\section{Free-energy decay in a cluster hierarchy and in its backward Euler solution}

Let $c_n\ge 0$ be the number density of clusters $V_n$ of $n$ vacancies, $1\le n\le N$ with $N\ge 2$, in a homogeneous closed cell at fixed temperature. Clusters grow and dissolve by single vacancies, $V_1+V_n\rightleftharpoons V_{n+1}$. The net number of growth events per volume and time is
\begin{equation}
J_n=k_n c_1c_n-g_{n+1}c_{n+1},\qquad 1\le n\le N-1,\qquad J_N=0,
\label{eq:flux}
\end{equation}
with constants $k_n,g_{n+1}>0$. The rate equations $\dot c_n=R_n(c)$ are
\begin{equation}
R_1=-J_1-\sum_{n=1}^{N-1}J_n,\qquad R_n=J_{n-1}-J_n\quad(2\le n\le N).
\label{eq:rates}
\end{equation}
The term $J_1$ counts twice in $R_1$ because a dimer takes two single vacancies. Detailed balance means that positive reference weights $q_n$, with the dimension of a density, exist such that
\begin{equation}
k_nq_1q_n=g_{n+1}q_{n+1}\equiv\kappa_n .
\label{eq:db}
\end{equation}
The free energy density in units of $k_BT$ is
\begin{equation}
F(c)=\sum_{n=1}^{N}c_n\left(\ln\frac{c_n}{q_n}-1\right),\qquad 0\ln 0=0 .
\label{eq:F}
\end{equation}
The abbreviation $a_n=c_n/q_n$ is used throughout, and the total vacancy density $M=\sum_n n c_n$ is positive.

\subsection*{Problem 1: Conservation and stationary states}
Show that $M$ is conserved, and find all stationary states with a given $M$.

\paragraph{Solution.} Multiply \eqref{eq:rates} by arbitrary numbers $\varphi_n$, add, and collect the factor of each $J_n$:
\begin{equation}
\sum_{n=1}^{N}\varphi_nR_n=\sum_{n=1}^{N-1}J_n\left(\varphi_{n+1}-\varphi_n-\varphi_1\right).
\label{eq:weak}
\end{equation}
For $\varphi_n=n$ each bracket vanishes, so $\dot M=0$.

By \eqref{eq:db} the flux is
\begin{equation}
J_n=\kappa_n\left(a_1a_n-a_{n+1}\right).
\label{eq:Ja}
\end{equation}
In a stationary state $R_N=J_{N-1}=0$. The equations $R_n=0$, taken downwards from $n=N-1$ to $n=2$, then give $J_{n-1}=J_n=0$. All fluxes vanish, hence $a_{n+1}=a_1a_n$, and with $z=a_1$
\begin{equation}
c_n^{\rm eq}=q_nz^n,\qquad \sum_{n=1}^{N}nq_nz^n=M .
\label{eq:eq}
\end{equation}
The sum rises strictly from zero to infinity with $z$, so each $M>0$ has one stationary state, and all its densities are positive. It is called the equilibrium below.

\subsection*{Problem 2: Decay in continuous time}
Show that $F$ never increases along a positive solution of the rate equations. When is its time derivative zero?

\paragraph{Solution.} For positive densities
\begin{equation}
\frac{\partial F}{\partial c_n}=\ln a_n .
\label{eq:mu}
\end{equation}
Set $\varphi_n=\ln a_n$ in \eqref{eq:weak} and insert \eqref{eq:Ja}:
\begin{equation}
\dot F=-D(c),\qquad
D(c)=\sum_{n=1}^{N-1}\kappa_n\left(a_1a_n-a_{n+1}\right)\ln\frac{a_1a_n}{a_{n+1}} .
\label{eq:D}
\end{equation}
The difference and the logarithm have the same sign, so each term is non-negative and $\dot F\le 0$. The derivative vanishes if and only if every $J_n$ vanishes, which by Problem 1 is the equilibrium.

The weights have one freedom. Replacing $q_n$ by $q_n\lambda^n$ with $\lambda>0$ preserves \eqref{eq:db} and changes $F$ by $-M\ln\lambda$, a constant of the motion. Differences of $F$ at equal $M$ are therefore independent of this choice.

\subsection*{Problem 3: Convexity with its remainder}
Compare $F$ at a state $c\ge 0$ with its tangent plane at a positive state $b$. Deduce that the equilibrium minimises $F$ at given $M$.

\paragraph{Solution.} The tangent plane has the slopes $\ln(b_n/q_n)$. Subtraction removes the weights:
\begin{equation}
F(c)-F(b)-\sum_n(c_n-b_n)\ln\frac{b_n}{q_n}=H(c|b),
\label{eq:tangent}
\end{equation}
\begin{equation}
H(c|b)=\sum_n\left(c_n\ln\frac{c_n}{b_n}-c_n+b_n\right).
\label{eq:H}
\end{equation}
As a function of $c_n$, each term has the derivative $\ln(c_n/b_n)$, negative below $b_n$ and positive above it. Its minimum is zero, at $c_n=b_n$. Thus $H(c|b)\ge 0$, with equality if and only if $c=b$.

Now let $b=c^{\rm eq}$ have the same $M$ as $c$. The slopes are $n\ln z$, and $\sum_n n(c_n-c_n^{\rm eq})=0$ cancels the linear term:
\begin{equation}
F(c)-F(c^{\rm eq})=H(c|c^{\rm eq})\ge 0 .
\label{eq:min}
\end{equation}

\subsection*{Problem 4: One backward Euler step}
A step of length $h>0$ takes $c\ge 0$ to a positive state $c^+$ that obeys
\begin{equation}
c_n^+=c_n+hR_n(c^+)+r_n ,
\label{eq:BE}
\end{equation}
where $r_n$ is the residual left by the nonlinear solver. Find the change of $F$, first with the residual and then for $r=0$.

\paragraph{Solution.} Use \eqref{eq:tangent} with $b=c^+$ and solve for the change:
\begin{equation}
F(c^+)-F(c)=\sum_n(c_n^+-c_n)\ln a_n^+-H(c|c^+).
\end{equation}
Insert \eqref{eq:BE}. The sum $\sum_nR_n(c^+)\ln a_n^+$ equals $-D(c^+)$, by the algebra of Problem 2 at the new state. Hence
\begin{equation}
F(c^+)-F(c)=-hD(c^+)-H(c|c^+)+\sum_n r_n\ln a_n^+ .
\label{eq:balance}
\end{equation}
For a solution of the discrete equations, $r=0$ and
\begin{equation}
F(c^+)-F(c)=-hD(c^+)-H(c|c^+)\le 0\qquad\text{for every }h>0 .
\label{eq:result}
\end{equation}
No bound on $h$ entered. The premises are detailed balance, a closed cell, $c\ge 0$ and $c^+>0$.

Equality requires $H=0$ and $D=0$, thus $c^+=c=c^{\rm eq}$. From any other state the step lowers $F$ strictly. From the equilibrium it cannot move: the step conserves $M$ by \eqref{eq:weak}, and \eqref{eq:min} leaves no other state with $F\le F(c^{\rm eq})$.

With a residual, \eqref{eq:balance} supplies a stopping test. The computed step lowers $F$ as long as
\begin{equation}
\sum_n r_n\ln a_n^+<hD(c^+)+H(c|c^+).
\end{equation}

\subsection*{Problem 5: The size of the term $H(c|c^+)$}
The term $hD(c^+)$ is the physical dissipation rate at the new state times the step. Find the leading order of the other term, $H(c|c^+)$, as $h\to 0$ from a fixed positive state $c$ with $r=0$.

\paragraph{Solution.} Conservation of $M$ gives $0<c_n^+\le M/n$, so $R(c^+)$ is bounded independently of $h$. Therefore $c^+=c+O(h)$ and, as $R$ is a polynomial, $R(c^+)=R(c)+O(h)$. Write $c_n=c_n^+-\delta_n$ with $\delta_n=hR_n(c^+)$. Expansion of one term of \eqref{eq:H} gives
\begin{equation}
(c_n^+-\delta_n)\ln\left(1-\frac{\delta_n}{c_n^+}\right)+\delta_n
=\frac{\delta_n^2}{2c_n^+}+O(\delta_n^3),
\label{eq:expand}
\end{equation}
and hence
\begin{equation}
H(c|c^+)=\frac{h^2}{2}\sum_n\frac{R_n(c)^2}{c_n}+O(h^3).
\end{equation}
Away from equilibrium $hD(c^+)$ is of first order in $h$. The share of $H$ in the free-energy loss of one step thus vanishes in proportion to $h$.

\subsection*{Problem 6: A positive solution exists for every step}
Let $r=0$, $c\ge 0$ and $M>0$. Show that \eqref{eq:BE} has a positive solution for every $h>0$, and find its limit as $h\to\infty$.

\paragraph{Solution.} Prescribe $c_1^+=x\ge 0$ and call the other unknowns $y_n$, with $y_1=x$. For $2\le n\le N$ the equations are linear in $y_2,\dots,y_N$:
\begin{equation}
(1+hg_n+hk_nx)y_n-hk_{n-1}x\,y_{n-1}-hg_{n+1}y_{n+1}=c_n,
\label{eq:linear}
\end{equation}
where $k_N=g_{N+1}=0$. For $n=2$ the term with $y_1=x$ is a known source. Write the matrix as $\Delta-O$, with diagonal part $\Delta$ and $O\ge 0$. In column $n$ the entries of $O$ add up to at most $hk_nx+hg_n$, which is less than $\Delta_{nn}$. The column sums of $O\Delta^{-1}$ are thus below one, and
\begin{equation}
(\Delta-O)^{-1}=\Delta^{-1}\sum_{m=0}^{\infty}(O\Delta^{-1})^m\ge 0 .
\end{equation}
So $y_n(x)$ is non-negative and continuous. For $x>0$ the source $hk_1x^2$ makes $y_2$ positive, and \eqref{eq:linear} passes positivity on from $y_{n-1}$ to $y_n$.

The equation for $n=1$ can be replaced by conservation,
\begin{equation}
G(x)=x+\sum_{n=2}^{N}n\,y_n(x)=M,
\label{eq:scalar}
\end{equation}
because $\sum_n nR_n=0$ and the equations for $n\ge 2$ already hold. At $x=0$ the same identity gives
\begin{equation}
G(0)=M-c_1-h\left(g_2y_2+\sum_{n=2}^{N}g_ny_n\right)<M .
\end{equation}
The inequality is strict: either $c_1>0$, or some $c_n>0$ with $n\ge 2$, and then \eqref{eq:linear} makes $y_n>0$. At the other end $G(M)>M$. By continuity a root lies in $0<x<M$, and it belongs to a positive solution.

As $h\to\infty$, all positive solutions stay bounded by $M$, and $R(c^+)=(c^+-c)/h\to 0$. Every limit point is a stationary state with the same $M$. Problem 1 leaves one such state, so $c^+\to c^{\rm eq}$.

\subsection*{Problem 7: Vacancy clusters at the anneal temperature}
Apply the result to a model of vacancy clusters in silicon at 1000~$^\circ$C, that is 1273.15~K, with $N=4$. The site density, the capture coefficient and the binding energies are assumed, and the numbers are the model's. The cell starts with single vacancies alone, at a given density $M=$ 10¹⁶~cm$^{-3}$. Take one backward Euler step of 0.1~s, of 10~s and of 1000~s, each from this same start, and resolve the free-energy loss.

The model assumes a site density $N_s=$ 5 × 10²²~cm$^{-3}$, one capture coefficient $k_n=k=$ 10⁻¹⁵~cm$^3$/s for all sizes, and total binding energies $B_2=$ 1.6~eV, $B_3=$ 3.4~eV and $B_4=$ 5.6~eV relative to isolated vacancies, with $B_1=0$. Each cluster has one configuration per site, vibrational entropies of binding are set to zero, and the clusters form an ideal dilute mixture, so that
\begin{equation}
q_n=N_s\,e^{B_n/k_BT}.
\end{equation}

\paragraph{Solution.} Scale with $u_n=c_n^+/M$, $x=u_1$, $s=hkM$ and
\begin{equation}
\beta_n=\frac{g_{n+1}}{kM}=\frac{N_s}{M}\,e^{-(B_{n+1}-B_n)/k_BT}.
\end{equation}
The second form follows from \eqref{eq:db}. The values are $\beta_1=$ 2.32, $\beta_2=$ 0.375 and $\beta_3=$ 0.00978. Elimination in \eqref{eq:linear} from the largest cluster downwards uses
\begin{equation}
d_4=1+s\beta_3,\qquad d_3=1+s\beta_2+\frac{sx}{d_4},\qquad
d_2=1+s\beta_1+\frac{sx}{d_3}\left(1+\frac{sx}{d_4}\right)
\end{equation}
and gives
\begin{equation}
u_2=\frac{sx^2}{d_2},\qquad u_3=\frac{sx}{d_3}u_2,\qquad u_4=\frac{sx}{d_4}u_3 .
\label{eq:u}
\end{equation}
The remaining equation is $x+2u_2+3u_3+4u_4=1$. Its left side rises strictly with $x$, because $d_2/x^2$, $d_3/x$ and $d_4/x$ all fall. Each step therefore has one positive solution.

With the start $(1,0,0,0)$ in units of $M$, the two parts of the loss are
\begin{equation}
\frac{hD(c^+)}{M}=s\sum_{n=1}^{3}(xu_n-\beta_nu_{n+1})\ln\frac{xu_n}{\beta_nu_{n+1}},
\end{equation}
\begin{equation}
\frac{H(c|c^+)}{M}=-\ln x-1+\sum_{n=1}^{4}u_n .
\end{equation}
The equilibrium follows from \eqref{eq:eq}: with $e_n=c_n^{\rm eq}/M$,
\begin{equation}
e_2=\frac{e_1^2}{\beta_1},\qquad e_3=\frac{e_1^3}{\beta_1\beta_2},\qquad
e_4=\frac{e_1^4}{\beta_1\beta_2\beta_3},\qquad \sum_{n=1}^{4}n e_n=1 .
\end{equation}
Its root leaves 19.9 percent of the vacancies single. In the table, loss means $[F(c)-F(c^+)]/M$ and excess means $[F(c^+)-F(c^{\rm eq})]/M$, both per vacancy in units of $k_BT$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$h$ (s) & $c_1^+/M$ (percent) & loss & $hD/M$ & $H/M$ & excess\\
\hline
0.1 & 62.3 & 0.502 & 0.253 & 0.249 & 0.522\\
10 & 25.1 & 1.01 & 0.178 & 0.836 & 0.0104\\
1000 & 20.0 & 1.02 & 0.00308 & 1.02 & 2.10 × 10⁻⁶\\
\hline
\end{tabular}
\end{center}

In each row the loss is the sum of the next two columns, as \eqref{eq:result} demands. The excess falls from row to row and stays positive: the longer steps end closer to the minimum of $F$ without passing below it. The full descent from the start to equilibrium releases 0.112 eV of free energy per vacancy in this model. By \eqref{eq:min} no step of any length can release more.

The dissipation term $hD(c^+)/M$ passes through a maximum as the step grows, while $H(c|c^+)/M$ keeps rising and supplies nearly the whole loss at long steps. The curves show both terms and their sum, the loss, against the length $h$ of a single step from single vacancies alone, at 1000~$^\circ$C and $M=$ 10¹⁶~cm$^{-3}$. The loss levels off at the horizontal line, which marks the full descent to equilibrium.

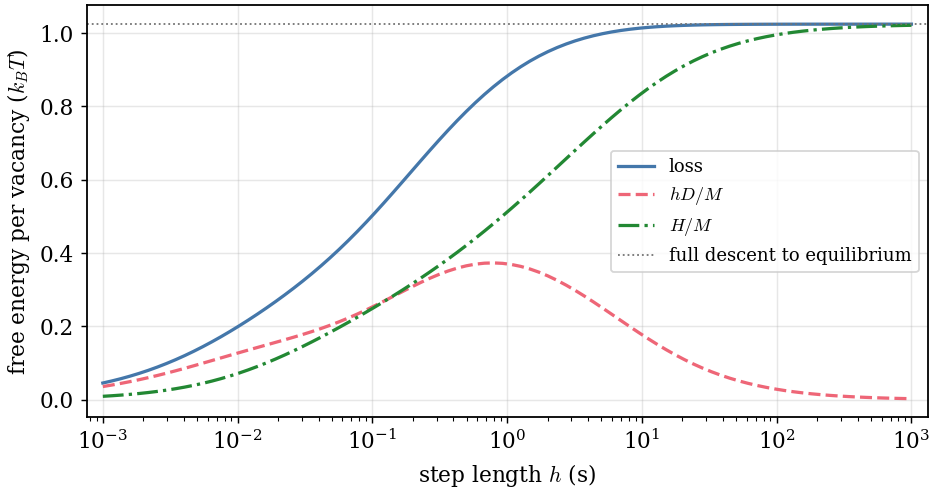

